# Is there a cusp condition for the third derivative of the electron density?

## Question

Kato's condition, $\bar\rho'(0)=-2Z\rho(0)$, ties the slope of the spherically averaged density at a nucleus to its value there, and it contains no orbital energy. I am looking for a relation of the same kind for the third derivative.

For the hydrogenic 1s and 2s densities I find $\bar\rho'''(0)=12Z^3\rho(0)-5Z\bar\rho''(0)$, although the two orbitals have different energies. For the 2p density the same formula fails. What is the general statement, and what does it require of the potential? Does it apply to a self-consistent case such as Hartree–Fock Li⁺?

## Answer

Your formula lacks one term. For orbitals in $-Z/r$ plus a potential with no spherical term linear in $r$,

$$\bar\rho'''(0)=12Z^3\rho(0)-5Z\,\bar\rho''(0)+4Zb. \tag{1}$$

Here $br^2$ is the leading term of the spherically averaged density carried by the $l=1$ components of the orbitals. The same coefficient enters the spherically averaged kinetic energy density at the nucleus:

$$\bar\tau(0)=\tfrac12Z^2\rho(0)+\tfrac32b. \tag{2}$$

The derivation consists of solving the orbital equation through third order in $r$, squaring and averaging, and eliminating the orbital energies between the second and third derivatives.

### Conventions and premises

I use Hartree atomic units. A fixed point nucleus of charge $Z>0$ sits at the origin, and a position is written $\mathbf r=r\mathbf u$ with $\mathbf u$ a unit vector. Angle brackets denote the average over directions, $\langle f\rangle=\frac1{4\pi}\int f\,d\Omega$. Primes are derivatives with respect to $r$, and their values at $0$ are limits $r\to0^+$.

**Premise 1: orbitals.** The density and the kinetic energy density are built from finitely many orbitals $\psi_i$, real or complex, with occupations $n_i>0$ that include spin:

$$\rho=\sum_i n_i|\psi_i|^2,\qquad \tau=\frac12\sum_i n_i|\nabla\psi_i|^2 .$$

This fixes $\tau$ as the non-negative, gradient form of the kinetic energy density. The spherical averages are $\bar\rho(r)=\langle\rho\rangle$ and $\bar\tau(r)=\langle\tau\rangle$.

**Premise 2: potential.** Near the nucleus each orbital satisfies

$$\left[-\tfrac12\nabla^2-\frac Zr+V(\mathbf r)\right]\psi_i=\varepsilon_i\psi_i \tag{3}$$

with a real energy $\varepsilon_i$ and a real multiplicative potential of the form

$$V(\mathbf r)=V_0+V_1r+\mathbf F\cdot\mathbf r+O(r^2). \tag{4}$$

The potential need not be spherical, since the constant vector $\mathbf F$ is arbitrary. The term $V_1r$ is the spherical term linear in $r$. I carry it through the calculation and set it to zero at the end. A potential with continuous second derivatives at the origin has $V_1=0$, because the first-order term of its Taylor expansion is $\mathbf r\cdot\nabla V$.

**Premise 3: regularity.** Each orbital has an expansion

$$\psi(r\mathbf u)=a+rf_1(\mathbf u)+r^2f_2(\mathbf u)+r^3f_3(\mathbf u)+o(r^3), \tag{5}$$

where $a=\psi(0)$ and the $f_k$ are smooth functions on the unit sphere. The remainder estimate is uniform in direction, and each of up to three differentiations lowers its order by one power of $r$. The expansion may therefore be differentiated term by term. I drop the orbital index until the orbitals are summed.

### Step 1: the orbital equation, order by order

Let $L^2$ be the squared angular momentum operator, with eigenvalue $l(l+1)$ on spherical harmonics of degree $l$. The Laplacian in spherical coordinates gives

$$\nabla^2\left[r^kf(\mathbf u)\right]=r^{k-2}\left[k(k+1)-L^2\right]f(\mathbf u).$$

Define the orbital energy measured from the value of $V$ at the nucleus,

$$\eta=\varepsilon-V_0 .$$

With (4), equation (3) becomes

$$\nabla^2\psi=-\frac{2Z}{r}\psi+2\left[-\eta+r\,(V_1+\mathbf F\cdot\mathbf u)+O(r^2)\right]\psi .$$

Insert (5). The equation holds for every small $r$ in every direction, so the coefficients of $r^{-1}$, $r^0$ and $r^1$ must agree separately:

$$(2-L^2)f_1=-2Za, \tag{6}$$

$$(6-L^2)f_2=-2Zf_1-2\eta a, \tag{7}$$

$$(12-L^2)f_3=-2Zf_2-2\eta f_1+2(V_1+\mathbf F\cdot\mathbf u)\,a. \tag{8}$$

### Step 2: solving the three angular equations

On a harmonic of degree $l$, the operator $k(k+1)-L^2$ is multiplication by $k(k+1)-l(l+1)$. Each equation is thus solved by splitting its right side into harmonics and dividing by this number. The number vanishes for $l=k$, so a harmonic of degree $k$ can be added freely to $f_k$, and the right side must contain none. Constants have $l=0$, and the general $l=1$ function is the scalar product of a constant vector with $\mathbf u$.

In (6) the right side is a constant and the divisor is 2. Hence

$$f_1=-Za+\mathbf g\cdot\mathbf u, \tag{9}$$

where $\mathbf g$ is a constant vector, possibly complex, which the local equation leaves free.

With (9), the right side of (7) is $2(Z^2-\eta)a-2Z\,\mathbf g\cdot\mathbf u$. The divisors are 6 for $l=0$ and 4 for $l=1$, so

$$f_2=\frac{Z^2-\eta}{3}\,a-\frac Z2\,\mathbf g\cdot\mathbf u+q(\mathbf u), \tag{10}$$

where $q$ is a free harmonic of degree 2.

With (9) and (10), the right side of (8) is

$$\tfrac23\left(4Z\eta-Z^3+3V_1\right)a+\left[(Z^2-2\eta)\,\mathbf g+2a\mathbf F\right]\cdot\mathbf u-2Zq .$$

It contains no $l=3$ part, so the equation is solvable. The divisors are 12, 10 and 6 for $l=0$, 1 and 2, which gives

$$f_3=\frac{4Z\eta-Z^3+3V_1}{18}\,a+\frac{\left[(Z^2-2\eta)\,\mathbf g+2a\mathbf F\right]\cdot\mathbf u}{10}-\frac Z3\,q+t(\mathbf u), \tag{11}$$

where $t$ is a free harmonic of degree 3. The two linear terms of the potential first appear here, in different places: $V_1$ in the $l=0$ part and $\mathbf F$ in the $l=1$ part.

### Step 3: squaring and averaging one orbital

Multiply (5) by its complex conjugate and average over directions:

$$\begin{aligned}\langle|\psi|^2\rangle={}&|a|^2+2r\operatorname{Re}\left(a^*\langle f_1\rangle\right)+r^2\left[\langle|f_1|^2\rangle+2\operatorname{Re}\left(a^*\langle f_2\rangle\right)\right]\\&+2r^3\operatorname{Re}\left[\langle f_1^*f_2\rangle+a^*\langle f_3\rangle\right]+o(r^3).\end{aligned}$$

Harmonics of different degree are orthogonal. In particular, the average of each $f_k$ is its $l=0$ part. For the Cartesian components of $\mathbf u$ we have $\langle u_\alpha u_\beta\rangle=\delta_{\alpha\beta}/3$, and therefore $\langle|\mathbf g\cdot\mathbf u|^2\rangle=|\mathbf g|^2/3$. The two averages of products are then

$$\langle|f_1|^2\rangle=Z^2|a|^2+\tfrac13|\mathbf g|^2,$$

$$\langle f_1^*f_2\rangle=-\tfrac13Z(Z^2-\eta)|a|^2-\tfrac16Z|\mathbf g|^2 .$$

The coefficient of $r$ is $-2Z|a|^2$. The coefficient of $r^2$ is

$$Z^2|a|^2+\tfrac13|\mathbf g|^2+\tfrac23(Z^2-\eta)|a|^2=\frac{5Z^2-2\eta}{3}|a|^2+\frac13|\mathbf g|^2. \tag{12}$$

The coefficient of $r^3$ is

$$\begin{aligned}&-\tfrac23Z(Z^2-\eta)|a|^2-\tfrac13Z|\mathbf g|^2+\tfrac19\left(4Z\eta-Z^3+3V_1\right)|a|^2\\&\qquad=\frac{-7Z^3+10Z\eta+3V_1}{9}|a|^2-\frac Z3|\mathbf g|^2 .\end{aligned} \tag{13}$$

The quantities $\mathbf F$, $q$ and $t$ have dropped out. Through this order each of them is multiplied by harmonics of a degree different from its own, and the average removes the product.

### Step 4: summing over the orbitals

Three sums occur when (12) and (13) are weighted with the occupations:

$$\rho(0)=\sum_in_i|a_i|^2,\qquad b=\frac13\sum_in_i|\mathbf g_i|^2,\qquad D=\sum_in_i\eta_i|a_i|^2 .$$

To identify $b$, collect the $l=1$ parts of (9) and (10). The $l=1$ component of an orbital is $r\left(1-\tfrac12Zr\right)\mathbf g\cdot\mathbf u+O(r^3)$, so the averaged density of these components is

$$\bar\rho_{l=1}(r)=br^2-Zbr^3+O(r^4). \tag{14}$$

This is the meaning of $b$ announced under (1).

By Premise 3, the $k$th derivative of $\bar\rho$ at the origin is $k!$ times the coefficient of $r^k$, for $k\le3$. Therefore

$$\bar\rho'(0)=-2Z\rho(0), \tag{15}$$

$$\bar\rho''(0)=\tfrac{10}{3}Z^2\rho(0)-\tfrac43D+2b, \tag{16}$$

$$\bar\rho'''(0)=\left(-\tfrac{14}{3}Z^3+2V_1\right)\rho(0)+\tfrac{20}{3}ZD-6Zb. \tag{17}$$

Equation (15) is Kato's condition.

### Step 5: eliminating the orbital energies

All the orbital energies, together with $V_0$, enter (16) and (17) through the single sum $D$. Multiplying (16) by $5Z$ turns its $D$ term into $-\tfrac{20}{3}ZD$, which cancels the one in (17). The sum of the two equations is

$$\bar\rho'''(0)+5Z\bar\rho''(0)=\left(\tfrac{50}{3}-\tfrac{14}{3}\right)Z^3\rho(0)+2V_1\rho(0)+(10-6)Zb,$$

that is,

$$\bar\rho'''(0)=\left(12Z^3+2V_1\right)\rho(0)-5Z\bar\rho''(0)+4Zb. \tag{18}$$

For $V_1=0$ this is (1). The relation thus holds under Premises 1 to 3 with $V_1=0$, whatever the occupations, the orbital energies and the vector $\mathbf F$.

The cancellation of $D$ is the reason your 1s and 2s densities obey the same formula. The extra term can be read from (14): the $l=1$ density has second derivative $2b$ and third derivative $-6Zb$ at the origin. It contributes $4Zb$ to $\bar\rho'''(0)+5Z\bar\rho''(0)$ and nothing to $\rho(0)$.

### Step 6: the kinetic energy density

By (5) and (9), an orbital begins as $\psi=a-Zar+\mathbf g\cdot\mathbf r+O(r^2)$. Since $\nabla r=\mathbf u$, its gradient is

$$\nabla\psi=-Za\,\mathbf u+\mathbf g+O(r),$$

and so

$$|\nabla\psi|^2=Z^2|a|^2+|\mathbf g|^2-2Z\operatorname{Re}\left(a^*\,\mathbf g\cdot\mathbf u\right)+O(r).$$

The cross term makes the limit depend on the direction of approach whenever $\operatorname{Re}(a^*\mathbf g)\neq0$. This is why (2) is stated for the spherical average, in which the cross term vanishes. Summing with the weights $n_i/2$ gives

$$\bar\tau(0)=\frac12\sum_in_i\left(Z^2|a_i|^2+|\mathbf g_i|^2\right)=\tfrac12Z^2\rho(0)+\tfrac32b,$$

which is (2).

### Three consequences

**The averaged density determines $\bar\tau(0)$.** Equation (2) gives $b=\tfrac13\left[2\bar\tau(0)-Z^2\rho(0)\right]$. Substituting this in (1) and solving for $\bar\tau(0)$,

$$\bar\tau(0)=\frac{3\bar\rho'''(0)+15Z\bar\rho''(0)-32Z^3\rho(0)}{8Z}. \tag{19}$$

Two sets of orbitals that satisfy the premises with the same $Z$ and $V_1=0$, and have the same averaged density, therefore have the same $\bar\tau(0)$.

**Your formula is a lower bound.** Since $b$ is a sum of non-negative terms, (1) implies

$$\bar\rho'''(0)\ge12Z^3\rho(0)-5Z\bar\rho''(0).$$

Equality is equivalent to $\mathbf g_i=0$ for every occupied orbital.

**The coefficient $b$ can be read from the density matrix.** Define $\gamma(\mathbf r_1,\mathbf r_2)=\sum_in_i\psi_i(\mathbf r_1)\psi_i^*(\mathbf r_2)$. At opposite points, $\psi(\mathbf r)-\psi(-\mathbf r)=2\,\mathbf g\cdot\mathbf r+O(r^2)$. Take the squared modulus, average and sum over orbitals. The left side gives $2\bar\rho-2\langle\gamma(\mathbf r,-\mathbf r)\rangle$ and the right side gives $4br^2+O(r^3)$, so

$$b=\lim_{r\to0}\frac{\bar\rho(r)-\langle\gamma(\mathbf r,-\mathbf r)\rangle}{2r^2}.$$

### Checks in closed form

Hydrogenic orbitals have $V=0$. Equation (1) is linear in the density, so normalisation factors can be omitted.

| Orbital | $\bar\rho(r)$ | $\rho(0)$ | $\bar\rho''(0)$ | $b$ | $\bar\rho'''(0)$ |
|---|---|---|---|---|---|
| 1s | $e^{-2Zr}$ | $1$ | $4Z^2$ | $0$ | $-8Z^3$ |
| 2s | $(1-Zr/2)^2e^{-Zr}$ | $1$ | $\tfrac72Z^2$ | $0$ | $-\tfrac{11}{2}Z^3$ |
| 2p | $r^2e^{-Zr}$ | $0$ | $2$ | $1$ | $-6Z$ |

Each row satisfies (1). For 2p the right side is $-10Z+4Z=-6Z$, which resolves the failure you found.

The condition $V_1=0$ cannot be dropped. For $\beta>0$, the function $\psi=e^{-Zr-\beta r^2}$ solves (3) with

$$V=2Z\beta r+2\beta^2r^2,\qquad\varepsilon=3\beta-\tfrac12Z^2 .$$

Its density has $\rho(0)=1$, $b=0$, $\bar\rho''(0)=4Z^2-4\beta$ and $\bar\rho'''(0)=-8Z^3+24Z\beta$. The right side of (1) is $-8Z^3+20Z\beta$. The difference, $4Z\beta$, is the term $2V_1\rho(0)$ of (18).

Only the 1s and 2s curves in the figure start from zero, as your formula requires; the 2p curve starts from $4Zb=4$, and the curve with a linear term in the potential from $2V_1\rho(0)=2$. Each curve is the combination $\bar\rho'''+5Z\bar\rho''-12Z^3\bar\rho$ as a function of $r$ for one of the four unnormalised densities above, with $Z=1$ and $\beta=\tfrac12$. For 1s it vanishes at every $r$, but the 2s curve rises at once, which shows that the relation is a condition at the nucleus only.

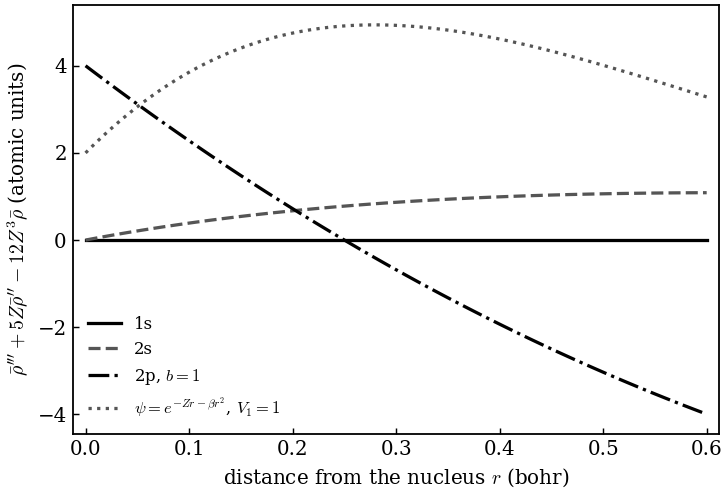

### Hartree–Fock Li⁺

Take the restricted Hartree–Fock state $1s^2$, with one real, normalised, spherical orbital $\varphi$ and $\rho=2\varphi^2$. With $\hat h=-\tfrac12\nabla^2-Z/r$, the orbital equation is $(\hat h+2\hat J-\hat K)\varphi=\varepsilon\varphi$, where $\hat J$ and $\hat K$ are the Coulomb and exchange operators of $\varphi$. Acting on $\varphi$ itself they coincide, $\hat K\varphi=\hat J\varphi$. The equation therefore has the form (3), with the multiplicative potential

$$V(r)=\frac{4\pi}{r}\int_0^r\varphi(s)^2s^2\,ds+4\pi\int_r^\infty\varphi(s)^2s\,ds .$$

On differentiation the two terms from the integration limits cancel, leaving

$$V'(r)=-\frac{4\pi}{r^2}\int_0^r\varphi(s)^2s^2\,ds=-\frac{4\pi}{3}\varphi(0)^2r+O(r^2).$$

Integrating again,

$$V(r)=V_0-\frac{2\pi}{3}\varphi(0)^2r^2+O(r^3),\qquad V_0=4\pi\int_0^\infty\varphi(s)^2s\,ds .$$

Thus $V_1=0$. The orbital is spherical, so $\mathbf g=0$ and $b=0$. Equation (1) then reduces to your formula, and $D=(\varepsilon-V_0)\rho(0)$.

For the numbers, set $Z$ = 3 and use an assumed basis of ten functions,

$$\varphi(r)=e^{-\zeta r}\sum_{k=0}^{9}c_kr^k,$$

with an assumed exponent $\zeta$ = 4 per bohr. The coefficients are found by solving the orbital equation projected on this basis, iterated to self-consistency. No cusp condition is imposed on them, so differentiating the expansion tests the relations independently. The values that follow belong to this finite-basis model.

The total energy, $\varepsilon+\int\varphi\,\hat h\varphi\,d^3r$, is -7.23642 hartree. The orbital energy is $\varepsilon$ = -2.79236 hartree, the potential at the nucleus is $V_0$ = 2.68742 hartree, and the density there is $\rho(0)$ = 13.673 bohr⁻³. The last three numbers fix the right sides of (15), (16), (17) and (2). In atomic units:

| Quantity | By differentiating the expansion | From $\rho(0)$, $\varepsilon$ and $V_0$ |
|---|---|---|
| $\bar\rho'(0)$ | -82.06 | -82.04 |
| $\bar\rho''(0)$ | 510.9 | 510.1 |
| $\bar\rho'''(0)$ | -3248.2 | -3221.2 |
| $\bar\tau(0)$ | 61.56 | 61.53 |

Equation (1) needs neither $\varepsilon$ nor $V_0$. With $\rho(0)$ and the directly differentiated $\bar\rho''(0)$, its right side $12Z^3\rho(0)-5Z\bar\rho''(0)$ is -3234.2 bohr⁻⁶. The directly differentiated third derivative is -3248.2 bohr⁻⁶, so the ten-function Hartree–Fock density of Li⁺ satisfies the relation to 0.43 percent.